\section*{Slope precision from combs of several line lengths}

\subsection*{Question}

A test uses 40 low-k comb structures. Their line lengths run from 1 mm to 10 m in five steps, each length ten times the one before, with equal numbers of combs at each length. All combs are stressed at the same field and temperature until they fail. The Weibull slope is assumed to be $b=$ 1.5. How does the standard error of the estimated slope respond if, with the number of combs kept,
\begin{enumerate}
\item all combs have one length;
\item half the combs have the shortest length and half the longest;
\item the longest length is dropped and the combs are shared equally among the other four;
\item every line is made twice as long?
\end{enumerate}

\subsection*{The result to use}

Line spacing and height are the same in all combs, so the area $A_i$ is proportional to the line length $L_i$. Let $x_i=\ln(L_i/L_0)$ with a fixed reference length $L_0$. Lifetimes are independent, and Poisson scaling with a common slope gives the survival probability
\begin{equation}
P(t_i>t)=e^{-W_i(t)},\qquad W_i(t)=\frac{L_i}{L_0}\left(\frac{t}{\tau}\right)^{b}.
\end{equation}
At the failure time, $W_i$ is therefore exponentially distributed with mean 1, and
\begin{equation}
\ln\frac{t_i}{\tau}=\frac{\ln W_i-x_i}{b}.
\end{equation}
The slope thus shows twice: in the spread of lifetimes at one length, and in their shift between lengths.

Both $b$ and $\eta=\ln(\tau/t_0)$ are unknown, where $t_0$ is a fixed unit of time. The log-density of $\ln(t_i/t_0)$ is
\begin{equation}
\ell_i=\ln b+\ln W_i-W_i .
\end{equation}
Its second derivatives are
\begin{equation}
\begin{aligned}
\partial_\eta^2\ell_i&=-b^2W_i,\\
\partial_b\partial_\eta\ell_i&=-1+W_i+W_i(\ln W_i-x_i),\\
\partial_b^2\ell_i&=-\frac{1+W_i(\ln W_i-x_i)^2}{b^2}.
\end{aligned}
\end{equation}
With $c=1-\gamma$, where $\gamma$ is Euler's constant, the exponential distribution gives $\langle W\ln W\rangle=c$ and $\langle W\ln^2W\rangle=\pi^2/6-1+c^2$. The negative expected second derivatives form the Fisher information of one comb, in the order $(b,\eta)$:
\begin{equation}
I_i=\begin{pmatrix}\left[\pi^2/6+(x_i-c)^2\right]/b^2 & x_i-c\\ x_i-c & b^2\end{pmatrix}.
\end{equation}
Sum over the $n$ combs and eliminate $\eta$. The information left for $b$ is
\begin{equation}
\frac{1}{b^2}\left[\frac{n\pi^2}{6}+\sum_i(x_i-c)^2-\frac{1}{n}\Big(\sum_i(x_i-c)\Big)^2\right]
=\frac{n}{b^2}\left[\frac{\pi^2}{6}+V\right],
\end{equation}
where $V=\frac1n\sum_i(x_i-\bar x)^2$ is the variance of $\ln L$, equal to that of $\ln A$, over the tested combs, with divisor $n$. For large $n$ at fixed shares of the lengths, the joint maximum-likelihood estimate has the asymptotic variance
\begin{equation}
\sigma_b^2=\frac{b^2}{n\left[\pi^2/6+V\right]}.
\end{equation}

\subsection*{Prediction by reasoning}

Measure $\ln L$ in steps of $q=\ln 10$. The five lengths lie at $-2,-1,0,1,2$ steps from their mean, so the starting value is $V_0=2q^2$. If a change turns $V_0$ into $rV_0$ with $r>0$, the standard error is multiplied by
\begin{equation}
\rho=\sqrt{\frac{\pi^2/6+V_0}{\pi^2/6+rV_0}} .
\end{equation}
The constant $\pi^2/6$ in both places keeps $\rho$ between 1 and $1/\sqrt r$.

\begin{enumerate}
\item \textbf{One length: the error rises.} The shift between lengths is lost and $V=0$. Because $2q^2>\pi^2$, the starting $V_0$ is more than six times $\pi^2/6$. The error therefore grows by more than $\sqrt7$.
\item \textbf{Two end lengths: the error falls.} Every comb now lies two steps from the mean, so $V=4q^2$ and $r=2$. The factor lies between $1/\sqrt2$ and 1.
\item \textbf{Longest length dropped: the error rises.} The positions are $\pm1/2$ and $\pm3/2$ steps, so $V=5q^2/4$ and $r=5/8$. The factor lies between 1 and $\sqrt{8/5}$.
\item \textbf{All lines doubled: no change.} Each $x_i$ grows by $\ln2$, which leaves $V$ as it was. The lifetimes do respond: their scale is multiplied by $2^{-1/b}=$ 0.630.
\end{enumerate}

\subsection*{Calculation}

The table inserts each $V$ into the formula for $\sigma_b$. The last column is the ratio to the starting design.

\begin{center}
\begin{tabular}{lccc}
Design & $V$ & $\sigma_b$ & ratio\\ \hline
Five lengths (start) & 10.6 & 0.0678 & 1\\
1. One length & 0 & 0.185 & 2.73\\
2. Two end lengths & 21.2 & 0.0496 & 0.732\\
3. Longest dropped & 6.63 & 0.0825 & 1.22\\
4. All lines doubled & 10.6 & 0.0678 & 1
\end{tabular}
\end{center}

All four ratios agree with the predicted signs and bounds. The assumed slope sets the scale of $\sigma_b$ but cancels from the ratios.

The plot below shows $\sigma_b$ against $V$ for 40 combs and $b=$ 1.5, with vertical lines at the designs of several lengths; the single-length design is the left end of the curve, at $V=0$. The curve falls steeply at first and then flattens: going from one length to the five lengths lowers the error from 0.185 to 0.0678, while doubling $V$ again with the two end lengths lowers it only to 0.0496.

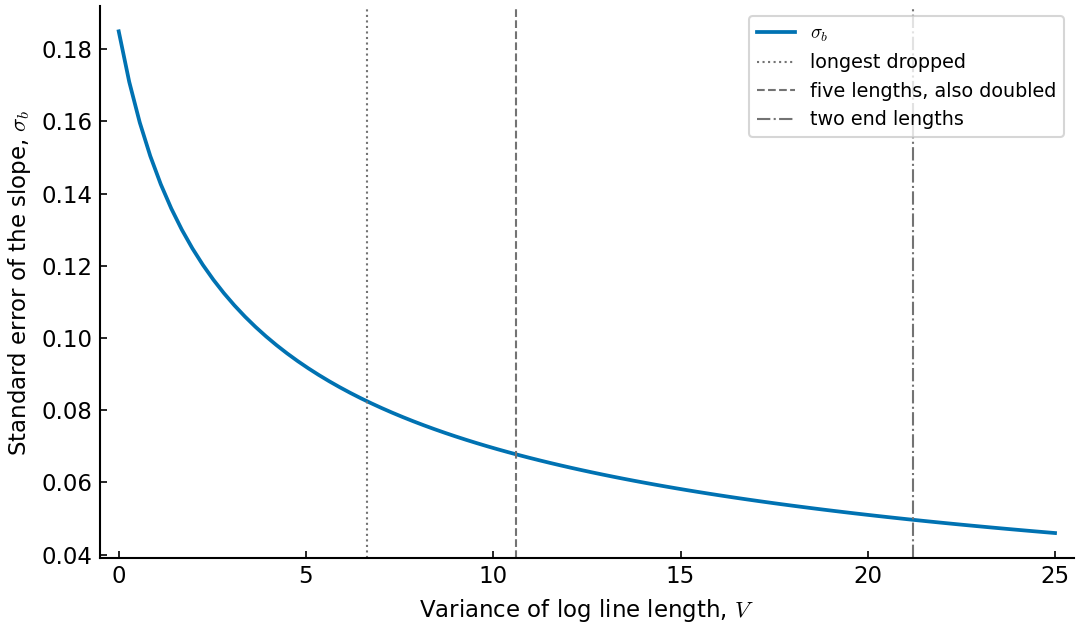

The first change can also be expressed in combs. To match the starting design's asymptotic standard error with a single length, the test needs $n(1+6V_0/\pi^2)$ combs, which is 298 to the nearest whole number, in place of 40.